# Which way, and how far, does the frequency of an aluminium switch bridge move?

**Question.** I model a switch bridge as a uniform single-crystal aluminium beam, clamped at both ends and free of stress at 293 K. It is 300 µm long and 2 µm thick, with a rectangular section. Its length lies along [100] and its thickness along [001]. I take an assumed density of 2700 kg/m³. From the Euler-Bernoulli result I can compute the lowest flexural frequency, but I would like to foresee what happens when one thing changes:

1. the bridge is 330 µm long;
2. one anchor is released, leaving a cantilever;
3. the length lies along [110], with the thickness still along [001];
4. the bridge warms by 2 K while its anchors keep their spacing.

What are the sign and size of each shift, first by reasoning and then by calculation?

---

## Answer

**The starting frequency.** Assume small deflections, plane sections that stay normal to the axis, no rotary inertia and no load from surrounding gas. With $\xi=x/L$, a free vibration of shape $\phi(\xi)$ obeys

$$\phi''''=\lambda^4\phi,\qquad f=\frac{\lambda^2}{2\pi L^2}\sqrt{\frac{EI}{\rho A}}=\frac{\lambda^2 h}{2\pi L^2}\sqrt{\frac{E}{12\rho}} .$$

The last form uses $I/A=h^2/12$, with $h$ the thickness; the width cancels. A clamp at $\xi=0$ leaves

$$\phi=a(\cosh\lambda\xi-\cos\lambda\xi)+b(\sinh\lambda\xi-\sin\lambda\xi).$$

At $\xi=1$, a second clamp requires $\phi=\phi'=0$, and a free end requires $\phi''=\phi'''=0$. Nonzero $a,b$ exist when the determinant of the two conditions vanishes:

$$\cos\lambda\cosh\lambda=+1\ \text{(bridge)},\qquad \cos\lambda\cosh\lambda=-1\ \text{(cantilever)}.$$

The lowest positive roots are 4.730 and 1.875.

Compiled room-temperature values (Blaschke) are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. They give $E_{100}=$ 63.1 GPa by the formula in part 3, and the model bridge starts at $f_0=$ 110 kHz.

For sizes without solving an equation, I use Rayleigh's principle: the lowest $\lambda^4$ is the minimum of

$$\frac{\int_0^1\phi''^2\,d\xi}{\int_0^1\phi^2\,d\xi}$$

over shapes that satisfy the clamp conditions. Any admissible trial shape therefore gives an upper bound.

### 1. A longer bridge

**Reasoning.** Since $f\propto L^{-2}$, a small fractional lengthening lowers $f$ by twice that fraction. Here this means 20 %. The curve $L^{-2}$ is convex and lies above its tangent, so the actual drop is smaller.

**Calculation.** The ratio is $(L/L_{\text{new}})^2=$ 0.826. The frequency falls by 17.4 %, to 91.3 kHz.

### 2. One anchor released

**Reasoning.** Releasing an end removes two constraints. The minimum is then taken over a larger set of shapes, so the frequency cannot rise. For a size, try $\phi=\xi^2$, which satisfies the remaining clamp. The quotient is $4/(1/5)=20$, so $\lambda^2\le\sqrt{20}$ and the new frequency is at most 0.200 of the old one.

**Calculation.** The squared ratio of the two roots is 0.157. The frequency falls by 84.3 %, to 17.4 kHz.

### 3. Length along [110]

**Reasoning.** Density and geometry stay fixed, so $f\propto\sqrt E$. In both orientations the beam and section axes are twofold axes of the cubic crystal, so bending does not couple to twisting.

Split a unit uniaxial stress into its mean part and a traceless part. The mean part contributes $1/(3C_m)$ to $1/E$, with $C_m=C_{11}+2C_{12}$. Traceless normal stresses are resisted by $C'=(C_{11}-C_{12})/2$, and shear stresses on the cube axes by $C_{44}$. Adding the contributions gives

$$\frac1{E_{100}}=\frac1{3C_m}+\frac1{3C'},\qquad
\frac1{E_{110}}=\frac1{3C_m}+\frac1{12C'}+\frac1{4C_{44}} .$$

Turning the beam thus moves three quarters of the shape-changing compliance from $C'$ to $C_{44}$. Here $C_{44}/C'=$ 1.22, which exceeds 1, so the beam stiffens and $f$ rises. Dropping the common term $1/(3C_m)$ exaggerates the ratio of moduli, which gives an upper bound on the rise: 7.63 %.

**Calculation.** With all terms, $E_{110}=$ 72.0 GPa. The frequency rises by 6.85 %, to 118 kHz.

### 4. A warmer bridge between fixed anchors

**Reasoning.** The blocked expansion produces a compressive force $P=EA\alpha\Delta T$. Hold $E$, $\rho$, $\alpha$ and the dimensions at their starting values. The shape equation becomes

$$\phi''''+p\,\phi''=\lambda^4\phi,\qquad p=\frac{PL^2}{EI}=12\,\alpha\Delta T\left(\frac Lh\right)^2 .$$

The modulus has cancelled from $p$, while the squared slenderness multiplies the small thermal strain. With the compiled $\alpha=$ 23.1 ppm/K at 293 K (Kaye and Laby Online), $p=$ 12.5.

Rayleigh's quotient now has the numerator $\int(\phi''^2-p\,\phi'^2)\,d\xi$. Compression lowers it for every admissible shape, so $f$ falls. Two bounds fix the size:

- **Lower bound.** For each shape the quotient is linear in $p$, and a minimum of linear functions is concave. The lowest $\lambda^4$ therefore lies on or above the chord from $\lambda_0^4$ at $p=0$ to zero at Euler's critical load for a doubly clamped column, $p=4\pi^2$.
- **Upper bound.** The trial shape $\phi=1-\cos2\pi\xi$ gives $\frac{16\pi^4}{3}\left(1-\frac{p}{4\pi^2}\right)$.

Together,

$$\lambda_0^4\left(1-\frac{p}{4\pi^2}\right)\le\lambda^4\le\frac{16\pi^4}{3}\left(1-\frac{p}{4\pi^2}\right).$$

Because $f\propto\lambda^2$, the ratio $f/f_0$ lies between 0.827 and 0.843.

**Calculation.** Put $\eta=\xi-\tfrac12$ and take the even solution $\phi=a\cosh r\eta+b\cos s\eta$, where

$$r^2=\sqrt{\frac{p^2}{4}+\lambda^4}-\frac p2,\qquad s^2=\sqrt{\frac{p^2}{4}+\lambda^4}+\frac p2 .$$

Zero deflection and slope at $\eta=\tfrac12$ require

$$r\tanh\frac r2+s\tan\frac s2=0 .$$

The root is $\lambda=$ 4.312. Minimising the quotient over five polynomials, odd shapes included, gives $\lambda^4=$ 345.85, against 345.85 from the root. This confirms that the root belongs to the lowest mode.

The frequency ratio is 0.831: a fall of 16.9 %, to 91.8 kHz. Within this model, 2 K of warming lowers the frequency nearly as much as the lengthening in part 1.

Setting $p=4\pi^2$ gives the warming at which the straight bridge buckles:

$$\Delta T_c=\frac{\pi^2h^2}{3\alpha L^2},$$

which is 6.33 K here. The cantilever of part 2 has no such limit from uniform warming, because its free end moves and $P=0$.

Warming the 300 µm bridge by slightly more than 2 K lowers its frequency as much as lengthening it to 330 µm without warming. The plot shows $f/f_0$ against $\Delta T$ for the warmed bridge, with $h=$ 2 µm and $L$, $E$, $\rho$ and $\alpha$ held fixed; the horizontal line marks the longer bridge. The warming curve steepens towards buckling, so each further kelvin costs more frequency than the one before.

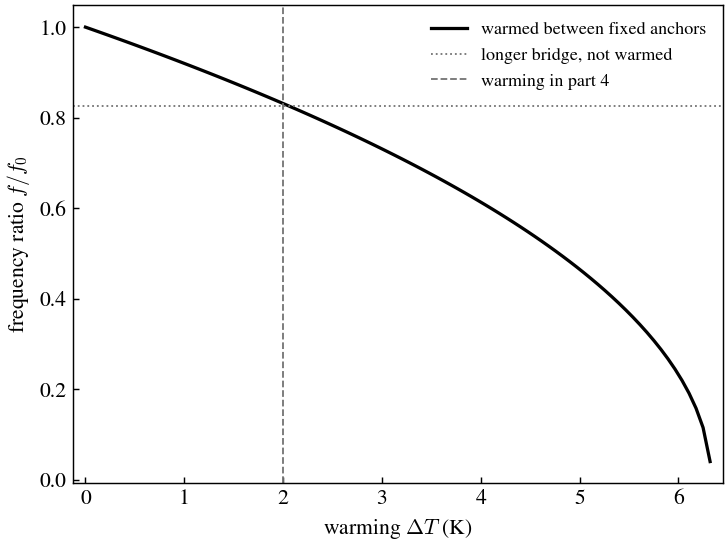

### The four shifts together

| Change | $f/f_0$ by reasoning | $f/f_0$ by calculation |
|---|---|---|
| Length 330 µm | above 0.800 | 0.826 |
| One anchor released | at most 0.200 | 0.157 |
| Length along [110] | between 1 and 1.08 | 1.07 |
| Warmed by 2 K | 0.827 to 0.843 | 0.831 |